# Appendix: The sign of the dipolar term in the hyperfine constant of a non-s electron

The attempt in Section A.2 is **wrong**: it loses the sign of the spin-dipolar operator and concludes that a $p_{1/2}$ level has no magnetic hyperfine splitting.

## A.1 Premises

One electron with $l\ge1$ moves in a central potential outside closed shells, so that $J=j$. Until Section A.5 it is nonrelativistic, with spin $g$ factor 2 and one radial function for both $j$. The nucleus is a point dipole of moment $\mu_I$ and spin $I$, treated in first order within one level $j$. Angular momenta are in units of $\hbar$, phases follow Condon and Shortley, $\mathbf n=\mathbf r/r$ and $C^k_q=\sqrt{4\pi/(2k+1)}\,Y_{kq}$.

The wave function vanishes at the origin, so the contact term drops out. The orbital and spin-dipolar fields give

$$H=\frac{\mu_0}{4\pi}\,2\mu_B\frac{\mu_I}{I}\,\frac{\mathbf I\cdot\mathbf N}{r^3},\qquad \mathbf N=\mathbf l+\mathbf D,\qquad \mathbf D=3(\mathbf s\cdot\mathbf n)\mathbf n-\mathbf s. \tag{1}$$

By the Wigner–Eckart theorem, a vector operator $\mathbf V$ acts within the level as $w_j(\mathbf V)\,\mathbf j$, where

$$w_j(\mathbf V)=\frac{\langle j\|V\|j\rangle}{\sqrt{j(j+1)(2j+1)}}=\frac{\langle\mathbf V\cdot\mathbf j\rangle}{j(j+1)}. \tag{2}$$

Hence $H$ becomes $A_j\,\mathbf I\cdot\mathbf j$, with

$$A_j=a\,w_j(\mathbf N),\qquad a=\frac{\mu_0}{4\pi}\,2\mu_B\frac{\mu_I}{I}\langle r^{-3}\rangle .$$

The energies for total angular momentum $F$ are

$$E_F=\frac{A_j}{2}\left[F(F+1)-I(I+1)-j(j+1)\right],\qquad E_F-E_{F-1}=A_jF. \tag{3}$$

## A.2 The wrong attempt

The vector $\mathbf D$ is linear in $\mathbf s$ and of rank 2 in $\mathbf n$. Rank 1 occurs once in the product of ranks 1 and 2, so $\mathbf D=K\mathbf X$ with $\mathbf X=[s\times C^2]^1$ and a constant $K$. To find $K$, put $\mathbf n$ along $z$, where $C^2_q=\delta_{q0}$. Then $D_0=2s_z$ and $X_0=\langle1\,0;2\,0|1\,0\rangle s_z$. The attempt takes the coefficient from a $3j$ symbol as

$$\langle1\,0;2\,0|1\,0\rangle=\sqrt3\begin{pmatrix}1&2&1\\0&0&0\end{pmatrix}=+\sqrt{\frac25}\qquad\text{(wrong)}, \tag{W1}$$

and obtains

$$\mathbf N=\mathbf l+\sqrt{10}\,[s\times C^2]^1\qquad\text{(wrong)}. \tag{W2}$$

Racah's formula for a product of tensors acting on spin and orbit is

$$\langle j\|X\|j\rangle=\sqrt3\,(2j+1)\begin{Bmatrix}\tfrac12&\tfrac12&1\\ l&l&2\\ j&j&1\end{Bmatrix}\langle\tfrac12\|s\|\tfrac12\rangle\,\langle l\|C^2\|l\rangle . \tag{4}$$

For a $p$ electron the last two factors are $\sqrt{3/2}$ and $-\sqrt{6/5}$. The orbital part follows from (2) with $\mathbf l\cdot\mathbf j=l(l+1)+\mathbf l\cdot\mathbf s$, where $\mathbf l\cdot\mathbf s$ equals $l/2$ for $j=l+\tfrac12$ and $-(l+1)/2$ for $j=l-\tfrac12$.

| Level | $9j$ symbol | $w_j(\mathbf l)$ | $\sqrt{10}\,w_j(\mathbf X)$ |
|---|---|---|---|
| $p_{1/2}$ | $1/9$ | $4/3$ | $-4/3$ |
| $p_{3/2}$ | $-1/(18\sqrt{10})$ | $2/3$ | $2/15$ |

Adding the last two columns, as (W2) demands, gives

$$A_{1/2}=0,\qquad A_{3/2}=\tfrac45\,a\qquad\text{(wrong)}. \tag{W3}$$

## A.3 The symptom

A vanishing $A_{1/2}$ requires the spin field to cancel the orbital field at the nucleus. Equation (1) tests this without any coupling coefficient.

With Pauli matrices $\boldsymbol\sigma$ and the spin-up spinor $\chi_\uparrow$, the $p_{1/2}$ state with $m=\tfrac12$ has the angular function $-(\boldsymbol\sigma\cdot\mathbf n)\chi_\uparrow/\sqrt{4\pi}$. Its density is isotropic, and its local spin at polar angle $\theta$ is $\mathbf n\cos\theta-\hat{\mathbf z}/2$. Therefore

$$\langle l_z\rangle=\tfrac12-\langle s_z\rangle=\tfrac23,\qquad \langle D_z\rangle=\tfrac12\langle1+\cos^2\theta\rangle=+\tfrac23 .$$

The local value of $D_z$ is positive in every direction, so the two fields add. The attempt has instead $\langle D_z\rangle=m\sqrt{10}\,w_j(\mathbf X)=-\tfrac23$.

The $p_{3/2}$ state $Y_{11}\chi_\uparrow$, with $m=\tfrac32$, gives a second check. Here $\langle\cos^2\theta\rangle=\tfrac15$, so $\langle D_z\rangle=\tfrac12\langle3\cos^2\theta-1\rangle=-\tfrac15$, whereas the attempt has $+\tfrac15$. In both levels the magnitude is right and the sign is reversed, which points to the common constant $K$.

## A.4 The faulty line and the mended derivation

The fault is in (W1), which omits the phase in

$$\langle j_1m_1;j_2m_2|j_3m_3\rangle=(-1)^{j_1-j_2+m_3}\sqrt{2j_3+1}\begin{pmatrix}j_1&j_2&j_3\\m_1&m_2&-m_3\end{pmatrix}.$$

For $j_1=1$, $j_2=2$ and $m_3=0$ this phase is $-1$. The coefficient is $-\sqrt{2/5}$, so $K=-\sqrt{10}$ and

$$\mathbf N=\mathbf l-\sqrt{10}\,[s\times C^2]^1. \tag{5}$$

Equation (4) and the table remain valid. Subtracting the columns gives $A_{1/2}=\tfrac83a$ and $A_{3/2}=\tfrac8{15}a$.

For general $l$, use $\mathbf n\cdot\mathbf l=0$, $(\mathbf s\cdot\mathbf n)^2=\tfrac14$ and $\mathbf s\cdot\mathbf j=\tfrac34+\mathbf l\cdot\mathbf s$. They give $\mathbf D\cdot\mathbf j=-\mathbf l\cdot\mathbf s$, which cancels the spin term of $\mathbf l\cdot\mathbf j$. Thus $\mathbf N\cdot\mathbf j=l(l+1)$, and (2) yields

$$\boxed{A_j=\frac{\mu_0}{4\pi}\,2\mu_B\frac{\mu_I}{I}\langle r^{-3}\rangle\frac{l(l+1)}{j(j+1)}},\qquad \frac{A(p_{1/2})}{A(p_{3/2})}=5. \tag{6}$$

If $\mathbf D$ is multiplied by a spurious factor $\lambda$, the numerator $l(l+1)$ becomes $l(l+1)+(1-\lambda)\,\mathbf l\cdot\mathbf s$, and the $p$ ratio becomes $10(1+\lambda)/(5-\lambda)$. The reversed sign, $\lambda=-1$, makes it zero. Omitting the factor $\sqrt{10}$ from (5) means $\lambda=1/\sqrt{10}$ and makes it 2.81.

The factor $\lambda$ is varied in the figure, which shows $A_j/a$ for both $p$ levels: two straight lines that pass through the purely orbital values $\tfrac43$ and $\tfrac23$ at $\lambda=0$. The dipolar term raises $A_{1/2}$ ten times as fast as it lowers $A_{3/2}$. Going from the correct $\lambda=1$ to the reversed sign $\lambda=-1$ therefore takes $A_{1/2}$ from $\tfrac83a$ all the way to zero, while $A_{3/2}$ only rises from $\tfrac8{15}a$ to $\tfrac45a$.

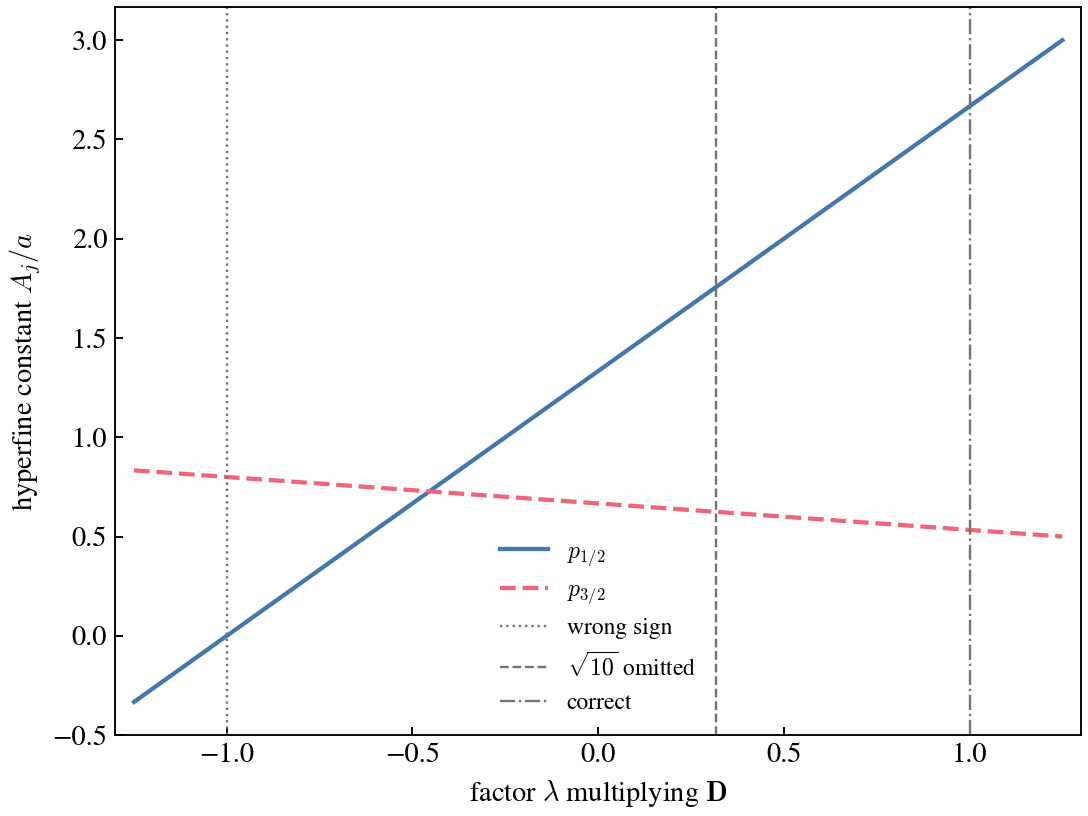

## A.5 Relativistic departure from 5

Write the Dirac spinor as $r^{-1}(P\,\Omega_\kappa,\ iQ\,\Omega_{-\kappa})$, with $\kappa=l$ for $j=l-\tfrac12$ and $\kappa=-(l+1)$ for $j=l+\tfrac12$. The spinor harmonics obey $(\boldsymbol\sigma\cdot\mathbf l+1)\Omega_\kappa=-\kappa\Omega_\kappa$ and $\boldsymbol\sigma\cdot\mathbf n\,\Omega_\kappa=-\Omega_{-\kappa}$.

Minimal coupling of the charge $-e$ replaces $2\mu_B\mathbf N/r^3$ in (1) by $ec\,\mathbf n\times\boldsymbol\alpha/r^2$, where $\boldsymbol\alpha$ denotes the Dirac matrices. Since $(\mathbf n\times\boldsymbol\sigma)\cdot\mathbf j=i(\boldsymbol\sigma\cdot\mathbf n)(\boldsymbol\sigma\cdot\mathbf l+1)$, equation (2) gives

$$A_j^{\rm D}=\frac{\mu_0}{4\pi}\,2ec\,\frac{\mu_I}{I}\,\frac{\kappa}{j(j+1)}\int_0^\infty\frac{PQ}{r^2}\,dr. \tag{7}$$

As a model for this integral, take the Coulomb potential of a point charge $Ze$ and zero binding energy. With $\zeta=Z\alpha$, where $\alpha$ is the fine-structure constant, the radial equations are

$$r\frac{dP}{dr}+\kappa P=\left(\zeta+\frac{2m_ecr}{\hbar}\right)Q,\qquad r\frac{dQ}{dr}-\kappa Q=-\zeta P.$$

Put $x=\sqrt{8Zr/a_0}$, with $a_0$ the Bohr radius, and $\gamma=\sqrt{\kappa^2-\zeta^2}$. Eliminating $P$ gives Bessel's equation, with the regular solution

$$Q=b\,\zeta J_{2\gamma}(x),\qquad P=b\left[\kappa J_{2\gamma}(x)-\tfrac x2J'_{2\gamma}(x)\right].$$

Assume that $b$ is independent of $\kappa$ and $\zeta$, so that both levels share one amplitude of $P$ at large $x$. Integration by parts and the Weber–Schafheitlin integral $\int_0^\infty J_\nu^2\,x^{-3}dx=1/[4\nu(\nu^2-1)]$, valid for $\nu>1$, give

$$\int_0^\infty\frac{PQ}{r^2}\,dr=\frac{b^2\zeta Z}{a_0}\,\frac{2\kappa-1}{\gamma(4\gamma^2-1)},\qquad \gamma>\tfrac12 .$$

For $\zeta\to0$, $P$ tends to $\pm b\,(x/2)J_{2l+1}(x)$. The nonrelativistic average $\langle r^{-3}\rangle=2b^2Z^2/[a_0^2\,l(l+1)(2l+1)]$ then fixes $b$. With $\mu_B=ec\alpha a_0/2$, equation (7) becomes

$$A_j^{\rm D}=R_jA_j,\qquad R_j=\frac{|\kappa|(4\kappa^2-1)}{\gamma(4\gamma^2-1)}. \tag{8}$$

As $\zeta\to0$, $R_j\to1$, which confirms (6) without using (5). At finite $\zeta$ the $p$ ratio is $5R_{1/2}/R_{3/2}$.

## A.6 Size of the error for indium 5p

Model the $5p$ electron of indium with $Z$ = 49 and three assumed parameters: $I$ = 4.5, $\mu_I$ = 5.5 $\mu_N$ and $\langle r^{-3}\rangle$ = 5 $a_0^{-3}$. All values below belong to this model. It has $a/h$ = 0.583 GHz, $R_{1/2}$ = 1.291 and $R_{3/2}$ = 1.052. By (3), the full widths of the two multiplets are $5A_{1/2}$ and $15A_{3/2}$.

| Quantity | Wrong, (W3) | Mended, (6) | Relativistic, (8) |
|---|---|---|---|
| $A_{1/2}/h$ (GHz) | 0 | 1.55 | 2.01 |
| $A_{3/2}/h$ (GHz) | 0.466 | 0.311 | 0.327 |
| $A_{1/2}/A_{3/2}$ | 0 | 5 | 6.13 |
| $p_{1/2}$: $(E_5-E_4)/h$ (GHz) | 0 | 7.77 | 10.0 |
| $p_{3/2}$: $(E_6-E_3)/h$ (GHz) | 7.00 | 4.66 | 4.91 |

The wrong sign removes the whole $p_{1/2}$ splitting and makes $A_{3/2}$ too large by one half, or 0.155 GHz. The relativistic corrections are smaller in both levels: they raise $A_{1/2}$ by 29.1% and $A_{3/2}$ by 5.23%. They move the ratio upward from 5 to 6.13, whereas the wrong sign sends it to zero, where it stays after multiplication by $R_{1/2}/R_{3/2}$.